Two instruments look at the same InGaAs layer grown on InP. X-ray diffraction gives $a_z$, the lattice constant perpendicular to the layer; a spectrometer gives the direct gap at Γ. The curves below connect the two in a model with interpolated alloy parameters. Every layer is assumed to be fully coherent, with its in-plane lattice constant held at that of InP, and the gap is taken between band edges, without confinement energies.

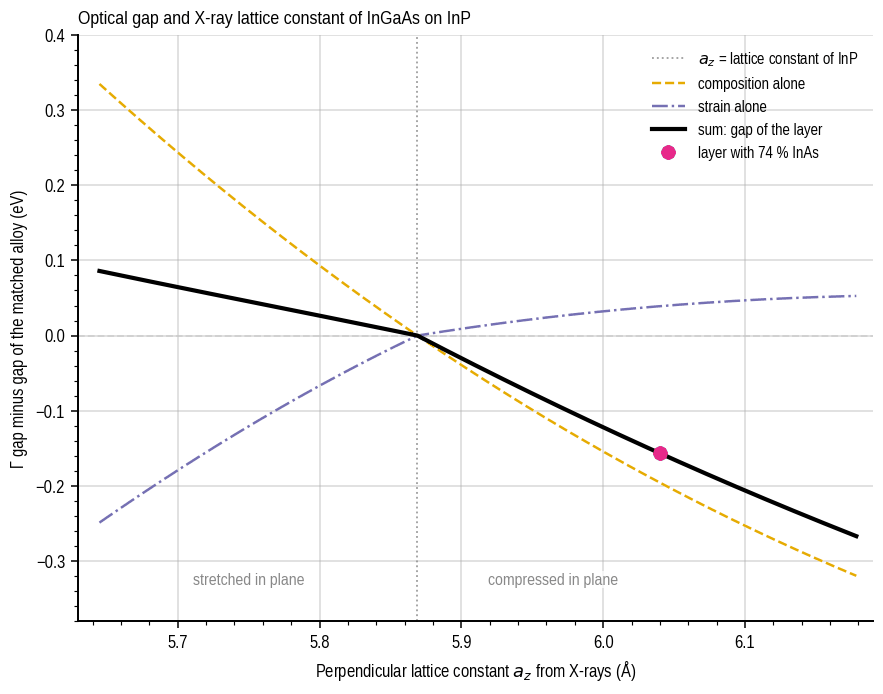

**Exercise**

Strain splits the top of the valence band into a heavy-hole and a light-hole edge. The gap is measured from whichever lies higher, and their order reverses with the sign of the strain.

1. The spectrometer fixes the gap to ±10 meV. How tightly does this fix $a_z$ for a layer near 5.75 Å, and for the layer marked in magenta? Which feature of the two thin curves accounts for the difference?
2. Find the energy separation of the heavy-hole and light-hole edges in the magenta layer, using a ruler on the figure. Say which edge is on top and what your construction assumes.

**Solution**

**1. From gap to lattice constant.** The uncertainty in $a_z$ is the uncertainty in the gap divided by the steepness of the black curve.

On the stretched side, the curve is almost straight. It drops by about 0.085 eV between its left end, near 5.645 Å, and the dotted line at 5.869 Å:

$$\frac{0.085\ \text{eV}}{0.224\ \text{Å}}\approx 0.38\ \text{eV/Å},\qquad \delta a_z\approx\frac{0.010}{0.38}\approx 0.03\ \text{Å}.$$

Around the magenta point, it drops by about 0.085 eV between 6.0 and 6.1 Å:

$$\frac{0.085\ \text{eV}}{0.1\ \text{Å}}\approx 0.85\ \text{eV/Å},\qquad \delta a_z\approx\frac{0.010}{0.85}\approx 0.01\ \text{Å}.$$

The same spectrum therefore fixes the lattice constant more than twice as tightly in the compressed layer.

The thin curves show why. Compare their distances from zero at the left end, then at the position of the magenta point. On the left, strain cancels most of the composition shift; on the right, it cancels only a small part. In a stretched layer, the increase in volume lowers the gap, and the valence splitting lowers it again by lifting one edge. In a compressed layer, the decrease in volume raises the gap, while the splitting still lowers it. The two strain effects then work against each other, leaving composition largely in charge.

**2. A band edge that isn't drawn.** The black curve has a kink at the dotted line, where the upper valence edge changes identity. To its left, the gap ends on the light-hole edge; to its right, on the heavy-hole edge. The light-hole edge doesn't stop at the crossing: it continues smoothly below the heavy-hole edge.

Lay the ruler along the left branch and extend it past the dotted line. The extension estimates the gap measured from the light-hole edge. At the magenta layer, about 0.17 Å beyond the dotted line, it has reached

$$-0.38\ \text{eV/Å}\times 0.17\ \text{Å}\approx -0.065\ \text{eV}.$$

The magenta point itself lies near $-0.155$ eV. Both energies refer to the same layer, with the same composition and the same conduction-band edge, so their vertical distance is purely a valence-band separation:

$$E_\text{hh}-E_\text{lh}\approx -0.065-(-0.155)=0.09\ \text{eV}.$$

The heavy-hole edge is on top, by about 90 meV.

The construction assumes that the light-hole gap remains a straight function of $a_z$ on the compressed side. Evaluating both edges directly in the same model gives 86 meV, so the straight extension works well even at this distance from the crossing. A kink in a plot of optical gap against X-ray lattice constant thus gives access to a second, higher transition energy, from the light-hole edge to the conduction band.

Run time: the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
